# Phase separation in GaInAsP: why two positive curvatures are not enough

Take a quaternary $A_xB_{1-x}C_yD_{1-y}$ in which A and B share the cation sublattice and C and D share the anion sublattice. For GaInAsP, A = Ga, B = In, C = As and D = P. One mole of alloy contains one mole of cation sites and one mole of anion sites.

The model rests on these premises:

- Atoms are placed at random on each sublattice, and mixing on each sublattice is ideal.
- $\mu_{AC}$, $\mu_{AD}$, $\mu_{BC}$ and $\mu_{BD}$ are the molar Gibbs energies of the pure binaries at the temperature and pressure considered.
- Elastic and interface energies are left out.

The molar Gibbs energy is then

$$G = xy\,\mu_{AC} + x(1-y)\mu_{AD} + (1-x)y\,\mu_{BC} + (1-x)(1-y)\mu_{BD} + RT\,[s(x)+s(y)],$$

with $s(z) = z\ln z + (1-z)\ln(1-z)$ and $0<x,y<1$.

The laser layer on InP is treated as a model with $x$ = 0.28 and $y$ = 0.6. Its exchange energy

$$D_0 = \mu_{AC}+\mu_{BD}-\mu_{AD}-\mu_{BC}$$

is assumed to be 15 kJ/mol, independent of temperature.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

The two pure second derivatives are

$$G_{xx} = \frac{RT}{x(1-x)}, \qquad G_{yy} = \frac{RT}{y(1-y)}.$$

Both are positive at every $T>0$. "Therefore the alloy is stable against every small composition change, and its spinodal temperature is 0 K."

## The symptom

Test the claim at 350 K by splitting the layer into two equal amounts with the same average composition. One half has $(x+\delta,\;y-\delta)$, the other $(x-\delta,\;y+\delta)$. With $\delta$ = 0.05, the halves have $(x,y)$ = (0.33, 0.55) and (0.23, 0.65).

The terms of $G$ linear in $x$ or $y$ cancel in the average, while the mean of the product $xy$ falls by $\delta^2$. Hence

$$\Delta G = -D_0\delta^2 + RT\left[\frac{s(x+\delta)+s(x-\delta)}{2}-s(x)+\frac{s(y+\delta)+s(y-\delta)}{2}-s(y)\right].$$

The result is $\Delta G$ = −4.20 J/mol. The split lowers the Gibbs energy, which contradicts the claim of stability at this temperature.

Only the curve for opposite changes of $x$ and $y$ falls below zero; those for a change of $x$ alone or $y$ alone rise. Plotted is $\Delta G$ for a split into two equal amounts against the shift $\delta$, at 350 K with the average composition fixed at $x$ = 0.28, $y$ = 0.6 and with $D_0$ = 15 kJ/mol.

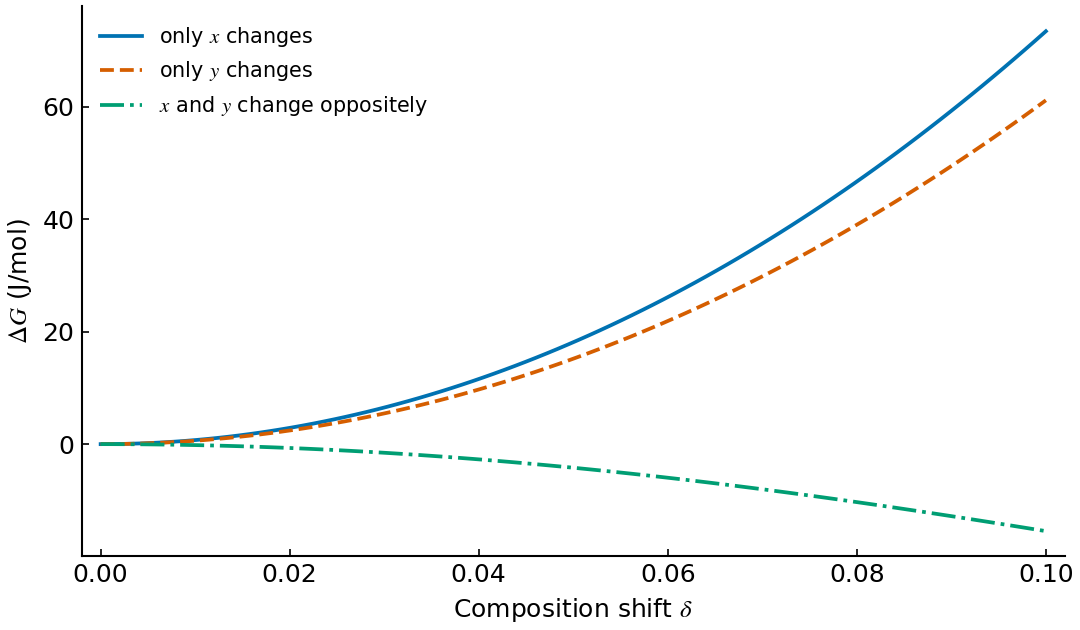

## The faulty line

The faulty line is the "therefore". $G_{xx}>0$ tests a change of $x$ at fixed $y$, and $G_{yy}>0$ tests a change of $y$ at fixed $x$. Neither tests a simultaneous change on both sublattices. That test needs the mixed derivative

$$G_{xy} = \mu_{AC}-\mu_{AD}-\mu_{BC}+\mu_{BD} = D_0.$$

## The mended derivation

For small changes $u$ in $x$ and $v$ in $y$, with the average composition held fixed, the curvature is governed by

$$Q = G_{xx}u^2 + 2D_0uv + G_{yy}v^2.$$

Completing the square gives

$$Q = G_{xx}\left(u+\frac{D_0v}{G_{xx}}\right)^2 + \left(G_{yy}-\frac{D_0^2}{G_{xx}}\right)v^2.$$

Since $G_{xx}>0$, $Q$ is positive for every nonzero change precisely when $G_{xx}G_{yy}>D_0^2$. The spinodal is the boundary $G_{xx}G_{yy}=D_0^2$, or

$$\boxed{(RT)^2 = x(1-x)\,y(1-y)\,D_0^2}$$

The spinodal temperature at a given composition is therefore

$$T_s = \frac{|D_0|}{R}\sqrt{x(1-x)\,y(1-y)}.$$

Because $x(1-x)=\tfrac14-(x-\tfrac12)^2$, and likewise for $y$, the maximum lies at $x=y=\tfrac12$:

$$\boxed{T_c = \frac{|D_0|}{4R}}$$

Above $T_c$, $G_{xx}G_{yy}>D_0^2$ holds at every composition. $G$ is then strictly convex, so any split into different compositions raises the average Gibbs energy. Below $T_c$, the alloy with $x=y=\tfrac12$ is unstable. Thus $T_c$ is the upper temperature limit of phase separation in this model.

At the spinodal, the square vanishes along the soft direction:

$$\frac{u}{v} = -\frac{D_0}{|D_0|}\sqrt{\frac{x(1-x)}{y(1-y)}}.$$

For the assumed positive $D_0$, $u$ and $v$ have opposite signs: the Ga-richer regions are also the P-richer ones.

## Size of the error

For the model layer, $T_s$ = 397 K. The wrong attempt gives 0 K, so it is too low by the full 397 K. The maximum over all compositions is $T_c$ = 451 K.

Compare the two tests at 350 K and at a growth temperature of 900 K:

| Temperature (K) | $G_{xx}$ (kJ/mol) | $G_{yy}$ (kJ/mol) | $G_{xx}G_{yy}/D_0^2$ | Pure derivatives alone | Full test |
|---|---|---|---|---|---|
| 350 | 14.4 | 12.1 | 0.778 | "stable" | unstable |
| 900 | 37.1 | 31.2 | 5.14 | "stable" | stable |

At the growth temperature the faulty test gives the right verdict for an insufficient reason. At the lower temperature its verdict is wrong: the ratio is below 1, so a coupled change on both sublattices lowers $G$.